\section*{Nuclear recoil in boron-like iron: a wrong attempt and its repair}

\subsection*{Model and task}

A nucleus of finite mass $M$ moves against its electrons, so each atomic level carries a recoil energy that changes from one isotope to another. We set $\hbar=c=1$, write $m$ for the electron mass, and put $\xi=Z\alpha$, with $Z$ the nuclear charge number and $\alpha$ the fine-structure constant. The premises are a spinless point nucleus, first order in $m/M$, and independent electrons in the potential $V=-\xi/r$, without self-energy or vacuum polarisation.

Through order $\xi^4m^2/M$ the recoil operator is
\begin{equation}
H_{\rm rec}=\frac{1}{2M}\sum_{i,j}\Big[\mathbf p_i\cdot\mathbf p_j-\frac{\xi}{r_i}\big(\boldsymbol\alpha_i+(\boldsymbol\alpha_i\cdot\mathbf n_i)\,\mathbf n_i\big)\cdot\mathbf p_j\Big].
\label{eq:op}
\end{equation}
Here $\mathbf p_i$ is the momentum of electron $i$, $\boldsymbol\alpha_i$ are its Dirac matrices, and $\mathbf n_i=\mathbf r_i/r_i$. The first term is the kinetic energy of the nucleus. The second is the instantaneous magnetic interaction of the electrons with the moving nucleus.

Boron-like Fe$^{21+}$ has five electrons, $Z=26$ and $\xi=0.1897$. Its fine-structure line joins the levels $1s^22s^22p_J$ with $J=1/2$ and $3/2$. We seek the one-electron ($i=j$) part of the isotope shift of both levels and of their interval. A shift means the energy for nuclear mass $M_1=54$ amu minus that for $M_2=56$ amu. Its scale is
\begin{equation}
U=m^2\Big(\frac1{M_1}-\frac1{M_2}\Big)=185.4\ \text{meV}.
\end{equation}

\subsection*{The attempt (wrong)}

The following three steps end in a wrong answer.

\textbf{Step 1.} Take one bound electron of energy $E$, rest mass included. Its two real radial functions form an eigenvector of
\begin{equation}
h=-i\sigma_2\,\partial_r+\frac{\kappa}{r}\,\sigma_1+m\sigma_3+V,
\end{equation}
where the $\sigma$ are Pauli matrices and $\kappa=-1,1,-2$ for $s_{1/2}$, $p_{1/2}$, $p_{3/2}$. In expectation values the first two terms represent $\boldsymbol\alpha\cdot\mathbf p$, and the first represents $(\boldsymbol\alpha\cdot\mathbf n)(\mathbf n\cdot\mathbf p)$. We use $p^2=(\boldsymbol\alpha\cdot\mathbf p)^2$ and, by the Dirac equation, replace $\boldsymbol\alpha\cdot\mathbf p$ acting on the state by $E-m\sigma_3-V$:
\begin{equation}
\begin{aligned}
2M\langle H_{\rm rec}\rangle&=\Big\langle(\boldsymbol\alpha\cdot\mathbf p)^2+V\Big(2\boldsymbol\alpha\cdot\mathbf p-\frac{\kappa\sigma_1}{r}\Big)\Big\rangle\\
&=\big\langle(E-m\sigma_3)^2\big\rangle-\xi\Big\langle\frac{\xi-\kappa\sigma_1}{r^2}\Big\rangle .
\end{aligned}
\end{equation}
The last average is that of the commutator $[\partial_r,h]$. It converges for $\xi<\sqrt3/2$ and vanishes in an eigenstate. Dimensional analysis gives $E\propto m$, so the Hellmann--Feynman theorem gives $\langle\sigma_3\rangle=\partial E/\partial m=E/m$. Hence
\begin{equation}
\langle H_{\rm rec}\rangle=\frac{m^2-E^2}{2M}.
\label{eq:hyd}
\end{equation}

\textbf{Step 2.} With $\gamma=\sqrt{1-\xi^2}$, the Dirac values of $E^2/m^2$ are $1-\xi^2$ for $1s$, $(1+\gamma)/2$ for $2s$ and $2p_{1/2}$, and $1-\xi^2/4$ for $2p_{3/2}$. The orbital shifts are therefore
\begin{equation}
S_{1s}=\frac{U\xi^2}{2},\qquad S_{2s}=S_{2p_{1/2}}=\frac{U(1-\gamma)}{4},\qquad S_{2p_{3/2}}=\frac{U\xi^2}{8}.
\label{eq:orb}
\end{equation}

\textbf{Step 3.} ``Nothing was expanded in $\xi$, so these orbital shifts are complete at any $Z$, and we add them.''
\begin{equation}
\text{level shift}=2S_{1s}+2S_{2s}+S_{2p_J}\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
The wrong answer is $9200$~$\mu$eV for $J=1/2$ and $9192$~$\mu$eV for $J=3/2$. The interval, upper level minus lower, comes out shifted by $-7.65$~$\mu$eV.

\subsection*{The symptom}

Equation~\eqref{eq:orb} contains no odd power of $\xi$, and it gives $2s$ and $2p_{1/2}$ the same shift. We test both features by letting the photon that carries the magnetic interaction take a finite time.

Consider photon energies $k<K$, with $m\xi^2\ll K\ll m\xi$. At leading order in $\xi$ these soft photons are treated with Schr\"odinger states and the dipole approximation. The nucleus has momentum $-\mathbf p$, so the coupling to the vector potential is $e(1/m+Z/M)\,\mathbf p\cdot\mathbf A$, with $e^2=4\pi\alpha$. For a state $a$ with quantum numbers $n,l$, the electron--nucleus cross term of second-order perturbation theory is
\begin{equation}
-\frac{4\xi}{3\pi mM}\sum_b|\mathbf p_{ab}|^2\int_0^K\frac{k\,dk}{k+\Delta_b},\qquad \Delta_b=E_b-E_a,
\end{equation}
with a principal value for $\Delta_b<0$. Write $k/(k+\Delta_b)=1-\Delta_b/(k+\Delta_b)$. The $1$ is the instantaneous interaction already contained in Eq.~\eqref{eq:op}. The fraction after it integrates to $\Delta_b\ln(K/|\Delta_b|)$ for $K\gg|\Delta_b|$. The double-commutator sum rule gives
\begin{equation}
\sum_b|\mathbf p_{ab}|^2\Delta_b=\tfrac12\langle\nabla^2V\rangle=2\pi\xi\,|\psi_a(0)|^2=\frac{2\xi^4m^3}{n^3}\,\delta_{l0}.
\label{eq:sum}
\end{equation}
Define scaled energies, weights and the Bethe logarithm $L_a$ by
\begin{equation}
\omega_b=\frac{2\Delta_b}{m\xi^2},\qquad w_b=\frac{n^3|\mathbf p_{ab}|^2\Delta_b}{2\xi^4m^3},\qquad L_a=\sum_b w_b\ln|\omega_b|.
\end{equation}
The energy that Eq.~\eqref{eq:op} lacks is then
\begin{equation}
\frac{m^2\xi^5}{\pi Mn^3}\,P_a^{\rm soft},\qquad P_a^{\rm soft}=\frac83\Big[\delta_{l0}\ln\frac{K}{m\xi^2/2}-L_a\Big].
\label{eq:soft}
\end{equation}
This is an odd power of $\xi$, and it distinguishes $2s$ from $2p$. The attempt fails both tests.

\subsection*{The faulty line}

The fault is Step 3, Eq.~\eqref{eq:wrong}. Equation~\eqref{eq:hyd} is the correct expectation value of the operator, but the operator itself was specified through order $\xi^4$. Evaluating it without further expansion does not restore the quantum-electrodynamic (QED) recoil of order $\xi^5$. By Eq.~\eqref{eq:sum}, the cutoff logarithm of that term belongs to $s$ states, whose wave functions are nonzero at the nucleus.

\subsection*{The mended derivation}

The rest of order $\xi^5$, including photons above $K$ and two-photon exchange, is supplied by Salpeter's recoil formula for a point nucleus at first order in $m/M$. In the normalisation of Eq.~\eqref{eq:soft} it reads
\begin{equation}
P_{ns}^{\rm hard}=\frac83\ln\frac{m\xi/2}{K}+2\ln\xi-\frac19+\frac{14}{3}\Big(\ln\frac2n+1-\frac1{2n}+\sum_{t=1}^n\frac1t\Big),
\end{equation}
and $P_{2p}^{\rm hard}=-7/18$ for both values of $J$. The cutoff cancels in $P_a=P_a^{\rm soft}+P_a^{\rm hard}$:
\begin{equation}
\begin{aligned}
P_{1s}&=\tfrac23\ln(1/\xi)+\tfrac{14}{3}\ln2+\tfrac{62}{9}-\tfrac83L_{1s},\\
P_{2s}&=\tfrac23\ln(1/\xi)+\tfrac{187}{18}-\tfrac83L_{2s},\\
P_{2p}&=-\tfrac7{18}-\tfrac83L_{2p}.
\end{aligned}
\end{equation}

The weights in $L_a$ follow from the hydrogenic oscillator strengths. For a bound shell $\nu\ne n$, with $\omega=1/n^2-1/\nu^2$, and for the continuum, with $\omega=1/n^2+q^2$ and $q>0$, they are
\begin{equation}
w_\nu=\frac{g_a(\omega)}{\nu^3}\Big(\frac{\nu-n}{\nu+n}\Big)^{2\nu},\qquad
dw=g_a(\omega)\,\frac{e^{-(4/q)\arctan nq}}{1-e^{-2\pi/q}}\,q\,dq,
\end{equation}
where
\begin{equation}
g_{1s}=\frac{16}{\omega^2},\qquad g_{2s}=\frac{16\omega+12}{\omega^3},\qquad g_{2p}=\frac{12\omega+8}{3\omega^4}.
\end{equation}
They total $1$, $1$ and $0$, as Eq.~\eqref{eq:sum} requires. Through order $\xi^5$ the mended orbital shift is
\begin{equation}
S_a+Q_a,\qquad Q_a=\frac{U\xi^5}{\pi n^3}\,P_a .
\end{equation}
For iron the values are:

\begin{center}
\begin{tabular}{lrrrr}
Orbital & $L_a$ & $P_a$ & $S_a$ ($\mu$eV) & $Q_a$ ($\mu$eV)\\
\hline
$1s$ & $2.9841$ & $3.274$ & $3337.0$ & $47.50$\\
$2s$ & $2.8118$ & $3.999$ & $841.9$ & $7.25$\\
$2p_{1/2}$ & $-0.0300$ & $-0.309$ & $841.9$ & $-0.56$\\
$2p_{3/2}$ & $-0.0300$ & $-0.309$ & $834.2$ & $-0.56$
\end{tabular}
\end{center}

The ratio $Q_{1s}/S_{1s}=2\xi^3P_{1s}/\pi$ rises from 1.35 parts per million at $Z=1$ to 1.42 per cent at $Z=26$.

\subsection*{Size of the error in Fe$^{21+}$}

\textbf{The levels.} The attempt misses the same amount in each level,
\begin{equation}
2Q_{1s}+2Q_{2s}+Q_{2p}=109\ \mu\text{eV}.
\end{equation}
The mended shifts are $9309$~$\mu$eV for $J=1/2$ and $9301$~$\mu$eV for $J=3/2$. The omission is 1.17 per cent of the lower level's shift. It is 4.7 times the whole relativistic correction that the attempt kept for that level, $3(S_{2s}-U\xi^2/8)=22.9$~$\mu$eV.

The plot below follows the attempt's shift of the $J=1/2$ level, the relativistic correction contained in it, and the omitted QED recoil along the boron-like sequence, in units of $U$ so that the nuclear masses drop out. Although the omitted term is of order $\xi^5$ and the kept correction begins at $\xi^4$, the omitted term is the larger over the whole range shown. The two are comparable at $Z=5$ and draw apart as $Z$ grows, to the factor 4.7 at iron.

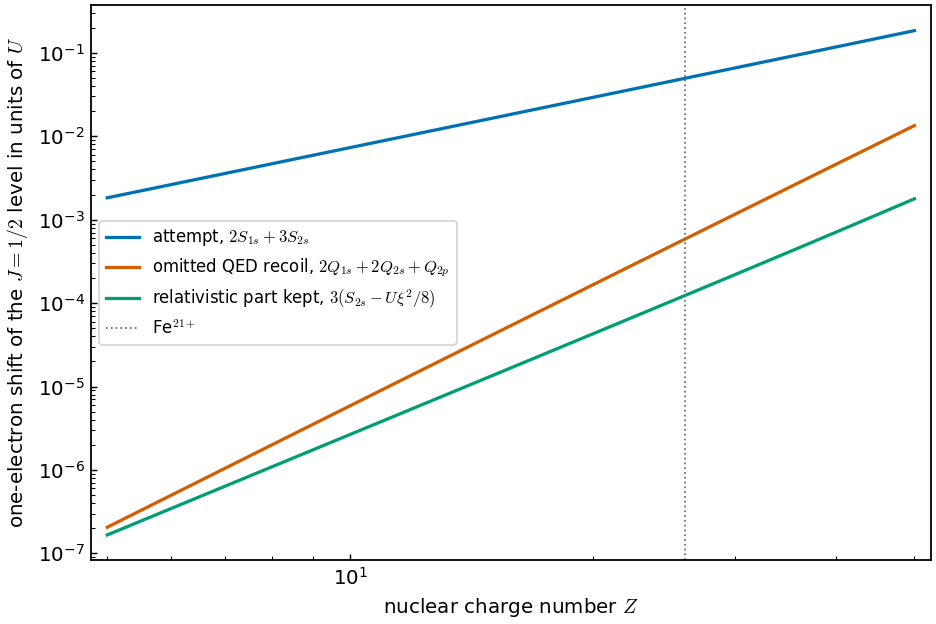

\textbf{The fine-structure line.} Both levels have the same filled $s$ shells, and $P_{2p}$ is independent of $J$. The error of order $\xi^5$ therefore cancels in the $2p_{1/2}$--$2p_{3/2}$ interval, whose one-electron shift through that order is
\begin{equation}
-\frac{U\xi^4}{32}=-7.51\ \mu\text{eV}.
\label{eq:int}
\end{equation}
The attempt's $-7.65$~$\mu$eV differs from this by terms of order $\xi^6$ and higher, which lie beyond the order treated here. Agreement on this interval thus cannot validate Step 3.

\textbf{Unequal $s$ occupations.} The cancellation fails when the two levels hold different numbers of $s$ electrons. For a $2s\to2p_{1/2}$ excitation the attempt predicts zero one-electron shift, whereas the mended value is $Q_{2p}-Q_{2s}=-7.81$~$\mu$eV. Likewise, extend the model so that each fine-structure level contains a weight $\eta_J$ of the configuration $1s^22p^3$, in which two electrons have moved from $2s$ to $2p$. With assumed weights $\eta_{1/2}=0.02$ and $\eta_{3/2}=0.025$, omitting the QED recoil leaves out
\begin{equation}
2(\eta_{3/2}-\eta_{1/2})(Q_{2p}-Q_{2s})=-0.078\ \mu\text{eV}
\end{equation}
from the interval. In this model that is 1.0 per cent of the shift in Eq.~\eqref{eq:int}.